\section*{Growth-rate suppression by phosphorus: a wrong rate law and its repair}

\paragraph{1. The question and the premises.}
A silicon layer grows from silane while phosphine supplies phosphorus. Phosphorus atoms on the surface occupy sites that silane needs, so the growth rate $R$ falls below the rate $R_0$ that the same temperature and silane pressure give without phosphine. The calculation of $R/R_0$ in comment 4 is \textbf{wrong}: it uses the clean-surface sticking probability of phosphine on a surface crowded with phosphorus. Comments 2 and 3 are sound and serve both the wrong attempt and its repair. The model rests on five premises.
\begin{enumerate}
\item[(i)] The surface has $n_s$ equivalent sites per unit area. A site is free or holds one phosphorus atom, and the occupied fraction is the coverage $\theta$.
\item[(ii)] The phosphorus atoms hop rapidly and have no lateral interaction, so all arrangements at a given coverage are equally probable.
\item[(iii)] Silane and phosphine adsorb directly from the gas. Each needs two neighbouring free sites and otherwise returns to the gas. The hydrogen leaves at once and blocks no sites. An adsorbed silane molecule adds one silicon atom, whose top is again a free site; an adsorbed phosphine molecule leaves one phosphorus atom.
\item[(iv)] Phosphorus stays on top of the growing crystal and leaves as P$_2$, formed from two neighbouring atoms. Burial in the layer is left out of the balance until comment 10.
\item[(v)] The gas is ideal and has the temperature $T$ of the surface. The partial pressures at the surface are uniform and constant, and that of phosphine, $p$, is proportional to the phosphine flow.
\end{enumerate}

\paragraph{2. What the symbols count.}
The phosphine flux $F$ is counted per site, so it is a number of impacts per second. For molecules of mass $m$, the Maxwell distribution of the velocity component $v$ towards the surface gives
\begin{equation}
F=\frac{1}{n_s}\,\frac{p}{k_BT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv
=\frac{p}{n_s\sqrt{2\pi mk_BT}} .
\label{eq:flux}
\end{equation}
Let $s$ be the probability that a phosphine molecule striking a \emph{bare} surface adsorbs. Then $sF$ is the phosphorus supply per site on a bare surface. It carries no factor of two: the molecule needs two sites but brings one phosphorus atom.

If $M$ atoms are spread over $N$ sites according to premise (ii), a chosen pair of sites is doubly free or doubly occupied with the probabilities
\begin{equation}
\frac{(N-M)(N-M-1)}{N(N-1)}\to(1-\theta)^2,
\qquad
\frac{M(M-1)}{N(N-1)}\to\theta^2 ,
\label{eq:pairs}
\end{equation}
where the limit is $N\to\infty$ at fixed $\theta=M/N$. Silane adsorbs on the doubly free pairs, and therefore
\begin{equation}
\frac{R}{R_0}=(1-\theta)^2 .
\label{eq:block}
\end{equation}
With $z$ neighbours to a site there are $z/2$ pairs per site. If a doubly occupied pair desorbs with rate constant $\nu$, and each event removes two atoms, the loss of atoms per site and unit time is
\begin{equation}
2\cdot\frac{z}{2}\,\nu\,\theta^2=k_d\,\theta^2,\qquad k_d=z\nu .
\label{eq:loss}
\end{equation}
Thus the second-order loss constant $k_d$ counts atoms. The number of P$_2$ molecules leaving per site and unit time is $k_d\theta^2/2$.

\paragraph{3. The operating point.}
The two rates $sF$ and $k_d$ form one dimensionless ratio, whose square root we call $x$:
\begin{equation}
x=\sqrt{\frac{sF}{k_d}}=\sqrt{\frac{p}{p_*}},
\qquad
p_*=\frac{k_d\,n_s\sqrt{2\pi mk_BT}}{s} .
\label{eq:x}
\end{equation}
High phosphine flow means $p>p_*$. Take $T=1000$ K, $p=0.1$ Pa and $m=34$ amu. For the model surface we assume $n_s=7$ nm$^{-2}$, $s=0.1$, $k_d=2$ s$^{-1}$ and $R_0=0.3$ nm/s. All numerical results below belong to this model and are not measured properties of silicon. Equations \eqref{eq:flux} and \eqref{eq:x} give $F=204$ s$^{-1}$, $sF=20.4$ s$^{-1}$, $p_*=0.0098$ Pa and $x=3.19$.

\paragraph{4. The wrong attempt.}
The subscript $w$ marks the quantities of this faulty argument. It runs as follows. Phosphine strikes each site $F$ times per second and sticks with probability $s$. Phosphorus leaves according to Eq.~\eqref{eq:loss}. The coverage then obeys
\begin{equation}
\frac{d\theta_w}{dt}=sF-k_d\,\theta_w^2 \qquad\text{(wrong).}
\label{eq:wbal}
\end{equation}
In the steady state the right side vanishes, and the positive root is
\begin{equation}
\theta_w=\sqrt{\frac{sF}{k_d}}=x \qquad\text{(wrong).}
\label{eq:wtheta}
\end{equation}
Silane needs two free sites, so Eq.~\eqref{eq:block} turns this coverage into
\begin{equation}
\frac{R_w}{R_0}=\left(1-\sqrt{\frac{sF}{k_d}}\right)^2=(1-x)^2 \qquad\text{(wrong).}
\label{eq:wrate}
\end{equation}
At the operating point this gives the wrong answer $R_w/R_0=4.82$, or $R_w=1.45$ nm/s.

\paragraph{5. The symptom.}
Equation \eqref{eq:wrate} is dimensionally sound, is never negative and returns $R_0$ at zero phosphine flow, so those three checks do not expose it. The value at the operating point does: a species whose sole action in the model is to block sites has made the layer grow 4.82 times as fast. By Eq.~\eqref{eq:block}, no coverage between 0 and 1 can give $R>R_0$.

One line earlier the defect is plainer. Equation \eqref{eq:wtheta} puts $\theta_w=3.19$ phosphorus atoms on each site, although a site holds at most one. The free fraction is $1-\theta_w=-2.19$, and squaring it has hidden its sign. The dependence on flow shows the same defect: $R_w$ falls to zero at $p=p_*$, rises again as more phosphine is added, regains $R_0$ at $p=4p_*$ and then grows without bound.

Cutting the coverage off at $\theta_w=1$ is no repair. It predicts no growth for all $p\ge p_*$, and for $p>p_*$ it fails to conserve phosphorus. A full surface loses $k_d$ atoms per site and unit time while the attempt goes on delivering $sF$. At the operating point the difference is 18.4 atoms per site and second, which are counted as adsorbed, have no site and do not leave.

\paragraph{6. The faulty line.}
The fault is the first term of Eq.~\eqref{eq:wbal}; the two equations after it follow correctly from it. To locate it, set $\theta_w=1$. A surface without free sites can take up nothing, so its coverage must fall, yet Eq.~\eqref{eq:wbal} gives $d\theta_w/dt=sF-k_d$, which is positive at high flow. The loss term is right to equal $k_d$ there. It is the supply term that fails to vanish.

The probability $s$ was defined for a bare surface. By premise (iii) phosphine needs a doubly free pair just as silane does, so Eq.~\eqref{eq:pairs} makes its sticking probability at coverage $\theta$
\begin{equation}
S(\theta)=s\,(1-\theta)^2 .
\label{eq:stick}
\end{equation}
The attempt used $S(0)$ in place of $S(\theta)$. It let phosphorus block silane but did not let phosphorus block its own supply.

\paragraph{7. The mended derivation.}
With Eq.~\eqref{eq:stick} the balance becomes
\begin{equation}
\frac{d\theta}{dt}=sF\,(1-\theta)^2-k_d\,\theta^2 .
\label{eq:bal}
\end{equation}
The right side equals $sF>0$ at $\theta=0$ and $-k_d<0$ at $\theta=1$, and it decreases strictly in between. The coverage therefore cannot leave this interval, and it approaches a single steady value from any starting value within it. In the steady state both $\theta$ and $1-\theta$ are positive, so we take the positive square root of the balance:
\begin{equation}
\frac{\theta}{1-\theta}=x,
\qquad
\theta=\frac{x}{1+x},
\qquad
1-\theta=\frac{1}{1+x} .
\label{eq:theta}
\end{equation}
The negative square root would give $\theta=x/(x-1)$, which is negative for $x<1$ and exceeds 1 for $x>1$, and is discarded. Inserting the free fraction in Eq.~\eqref{eq:block} gives, under premises (i) to (v),
\begin{equation}
\boxed{\;\frac{R}{R_0}=\frac{1}{\left(1+\sqrt{sF/k_d}\,\right)^2}\;}
\label{eq:rate}
\end{equation}
The inner square root comes from the phosphorus balance, in which both adsorption and desorption involve a pair of sites. The outer square comes from the pair that silane needs. The rate now decreases steadily with flow and stays between 0 and $R_0$. The pressure $p_*$, at which the attempt stopped growth altogether, is the pressure of half coverage and of $R=R_0/4$.

At the operating point $\theta=0.762$ and $R/R_0=0.0568$. The sticking probability has dropped from $s=0.1$ to $S=0.0057$. The uptake $SF=1.16$ s$^{-1}$ equals the loss $k_d\theta^2=1.16$ s$^{-1}$, so the phosphorus budget closes.

\paragraph{8. What the attempt calculated instead.}
Let $u=\theta/(1-\theta)$ be the ratio of occupied to free sites. Since $du/dt=(1-\theta)^{-2}\,d\theta/dt$, dividing Eq.~\eqref{eq:bal} by $(1-\theta)^2$ gives
\begin{equation}
\frac{du}{dt}=sF-k_d\,u^2 .
\label{eq:odds}
\end{equation}
This is Eq.~\eqref{eq:wbal} with $u$ in place of $\theta_w$. The attempt thus found the ratio of occupied to \emph{free} sites and read it as the ratio of occupied to \emph{all} sites. Its value 3.19 means that there are 3.19 occupied sites for each free one.

The identification also holds in time. If phosphine is switched on at $t=0$ over a bare surface, both $u$ and $\theta_w$ start from zero, and Eq.~\eqref{eq:odds} has the solution
\begin{equation}
u(t)=x\tanh\frac{t}{\tau},
\qquad
\tau=\frac{1}{\sqrt{sF\,k_d}},
\qquad
\frac{R(t)}{R_0}=\frac{1}{[1+u(t)]^2} .
\label{eq:time}
\end{equation}
The steady law \eqref{eq:rate} is the limit $t\gg\tau$, with $\tau=0.157$ s at the operating point. For $x>1$ the wrong coverage passes 1 at the time $\tau\,\mathrm{artanh}(1/x)$, here 0.051 s. At that instant $u=1$, and half of the sites are still free.

\paragraph{9. Why growth slows but does not stop.}
Let $h$ be the thickness added by one silicon atom per site, so that $r_0=R_0/h$ is the silicon deposition rate per site on a bare surface. Both gases compete for the same free pairs. The factor $(1-\theta)^2$ cancels from the ratio of their uptakes, and $r_0/(sF)$ silicon atoms are deposited for each phosphorus atom adsorbed, whatever the coverage. In the steady state phosphorus is adsorbed as fast as it desorbs, so
\begin{equation}
R=R_0\,\frac{k_d\,\theta^2}{sF}\;\simeq\;R_0\,\frac{k_d}{sF}\qquad(x\gg1).
\label{eq:high}
\end{equation}
In this limit P$_2$ desorption opens sites at the fixed rate $k_d$, and growth goes on in inverse proportion to the phosphine flow. Between the limits, $x\propto\sqrt{p}$ and Eq.~\eqref{eq:rate} give, at fixed temperature and silane pressure,
\begin{equation}
\frac{\partial\ln R}{\partial\ln p}
=\frac{x}{2}\,\frac{d}{dx}\bigl[-2\ln(1+x)\bigr]
=-\frac{x}{1+x}=-\theta .
\label{eq:slope}
\end{equation}
The slope of a doubly logarithmic plot of rate against phosphine flow is therefore minus the coverage. It runs from 0 to $-1$ and is $-0.762$ at the operating point.

\paragraph{10. The phosphorus that dopes the layer.}
A doped layer must bury some phosphorus, which premise (iv) left out of the balance. To find the effect, let each deposited silicon atom bury $K\theta$ phosphorus atoms, with a constant segregation ratio $K$, and let $R$ go on counting the deposited silicon. Burial then removes $K\theta\,r_0(1-\theta)^2$ atoms per site and unit time. This term vanishes on a full surface, so adding it to Eq.~\eqref{eq:wbal} would not remove the contradiction found in comment 6. Added to Eq.~\eqref{eq:bal}, it gives a steady coverage $\theta_b$ that satisfies
\begin{equation}
x^2(1-\varepsilon\theta_b)(1-\theta_b)^2=\theta_b^2,
\qquad
\varepsilon=\frac{Kr_0}{sF} .
\label{eq:bury}
\end{equation}
The share of the adsorbed phosphorus that is buried is $\varepsilon\theta_b$, so $\varepsilon\ll1$ ensures that phosphorus leaves mainly as P$_2$. For $\varepsilon<1$ the left side falls and the right side rises with $\theta_b$, and there is one root between 0 and 1. It obeys $\theta_b/(1-\theta_b)=x\sqrt{1-\varepsilon\theta_b}$, which lies between $x\sqrt{1-\varepsilon}$ and $x$. The rate $R_b=R_0(1-\theta_b)^2$ is consequently bounded by
\begin{equation}
1<\frac{R_b}{R}<\left(\frac{1+x}{1+x\sqrt{1-\varepsilon}}\right)^2<\frac{1}{1-\varepsilon} ,
\label{eq:bound}
\end{equation}
where $R$ is the rate of Eq.~\eqref{eq:rate}. With the assumed values $K=0.01$ and $h=0.14$ nm we have $r_0=2.14$ s$^{-1}$ and $\varepsilon=0.00105$ at the operating point. Solving Eq.~\eqref{eq:bury} numerically raises the rate by 0.06\,\%. At $p=0.001$ Pa, the lowest pressure tabulated below, the rise is 0.62\,\%. The comparisons that follow use the balances without burial.

\paragraph{11. The size of the error in the growth rate.}
Dividing Eq.~\eqref{eq:wrate} by Eq.~\eqref{eq:rate} gives
\begin{equation}
\frac{R_w}{R}=(1-x)^2(1+x)^2=\left(1-\frac{p}{p_*}\right)^2 .
\label{eq:error}
\end{equation}
At low flow the two laws share their leading terms,
\begin{equation}
\frac{R_w}{R_0}=1-2x+x^2,
\qquad
\frac{R}{R_0}=1-2x+3x^2-4x^3+\dots ,
\label{eq:series}
\end{equation}
so a check of the initial square-root decrease cannot tell them apart. By Eq.~\eqref{eq:error} the wrong rate is already too low by one tenth at $p/p_*=1-\sqrt{9/10}=0.051$. It stays too low up to $p=2p_*$ and is too high beyond. The agreement at $p=2p_*$ is an accident of the squaring: the wrong free fraction is $1-\sqrt2$, and the right one is $\sqrt2-1$. In the table the column $x$ is also the wrong coverage $\theta_w$.

The relative growth rate $R/R_0$ of both laws is plotted against the phosphine pressure on logarithmic axes, with $T=1000$ K and $p_*=0.0098$ Pa held fixed. The mended rate falls steadily, and its slope tends to $-1$ at high pressure. The wrong rate follows it at low pressure but drops to zero at $p_*$, crosses it at $2p_*$ and exceeds $R_0$ beyond $4p_*$, the region in which the operating point lies.

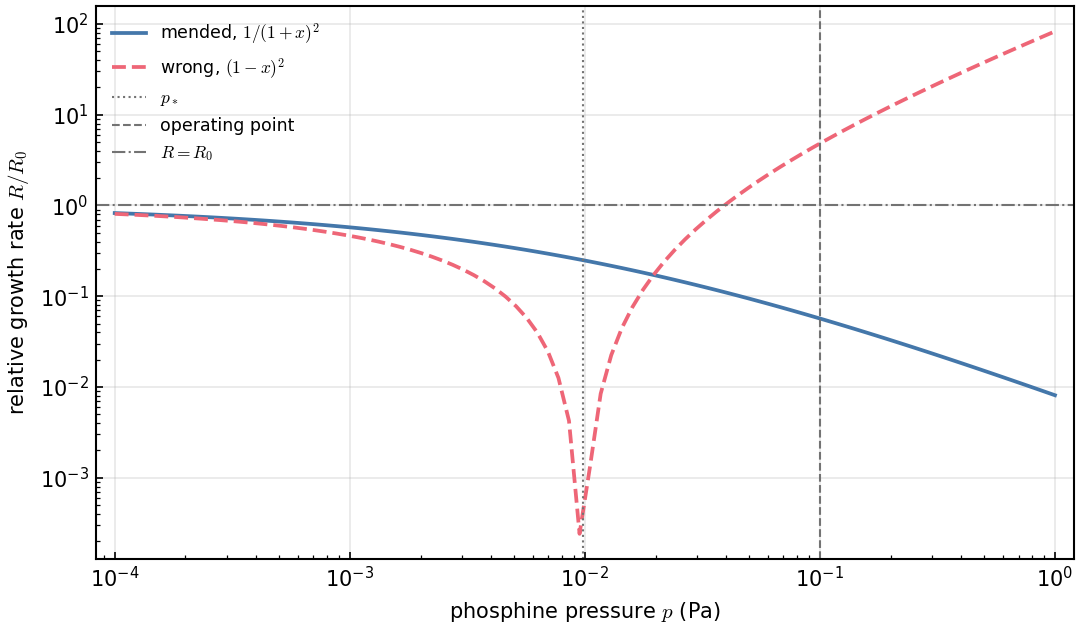

\begin{center}
\begin{tabular}{cccccc}
\hline
$p$ (Pa) & $x$ & $\theta$ & $R/R_0$ & $R_w/R_0$ (wrong) & $R_w/R$ \\
\hline
0.001 & 0.319 & 0.242 & 0.574 & 0.463 & 0.806 \\
0.005 & 0.714 & 0.417 & 0.340 & 0.082 & 0.240 \\
0.015 & 1.24 & 0.553 & 0.200 & 0.056 & 0.282 \\
0.05 & 2.26 & 0.693 & 0.094 & 1.585 & 16.8 \\
0.1 & 3.19 & 0.762 & 0.057 & 4.817 & 84.8 \\
\hline
\end{tabular}
\end{center}

The third row shows why the coverage must be inspected as well as the rate: its wrong rate lies between 0 and $R_0$, although its wrong coverage exceeds 1. The last row is the operating point. There the mended rate is 0.0170 nm/s against the wrong 1.45 nm/s, which is too high by a factor of 84.8. At the steady rate a layer 10 nm thick needs 587 s, whereas the attempt allots it 6.92 s.

\paragraph{12. The size of the error in the loss constant and the doping.}
The slip can stay hidden if $k_d$ is fitted to a growth rate instead of being given. Suppose that $sF$ is known and that the surface obeys Eq.~\eqref{eq:rate}. Solving the wrong law \eqref{eq:wrate} on its branch $\theta_w<1$ yields the coverage $1-\sqrt{R/R_0}$, which is the true $\theta$, because Eq.~\eqref{eq:block} is sound. The wrong balance then returns
\begin{equation}
k_{d,w}=\frac{sF}{\theta^2}=k_d\,(1+x)^2=k_d\,\frac{R_0}{R} .
\label{eq:fit}
\end{equation}
The fitted constant is too large by the suppression factor itself, and it drifts with flow at fixed temperature. It is 3.48 s$^{-1}$ at $p=0.001$ Pa and 35.2 s$^{-1}$ at the operating point, while the model has $k_d=2$ s$^{-1}$ at both. The mended law gives $\sqrt{R_0/R}-1=\sqrt{sF/k_d}$, so a plot of the left side against $\sqrt{sF}$ is a straight line through the origin with slope $1/\sqrt{k_d}$.

With $k_d$ given, the error in the coverage passes directly into the doping. The ratio of phosphorus to silicon atoms in the layer is $K\theta=Kx/(1+x)$, which saturates at $K$ as the flow rises. The attempt gives $Kx$, which has no upper limit and is too large by the factor $1+x$. At the operating point the model layer holds 0.762 phosphorus atoms per hundred silicon atoms, and the attempt claims 3.19, too many by a factor of 4.19.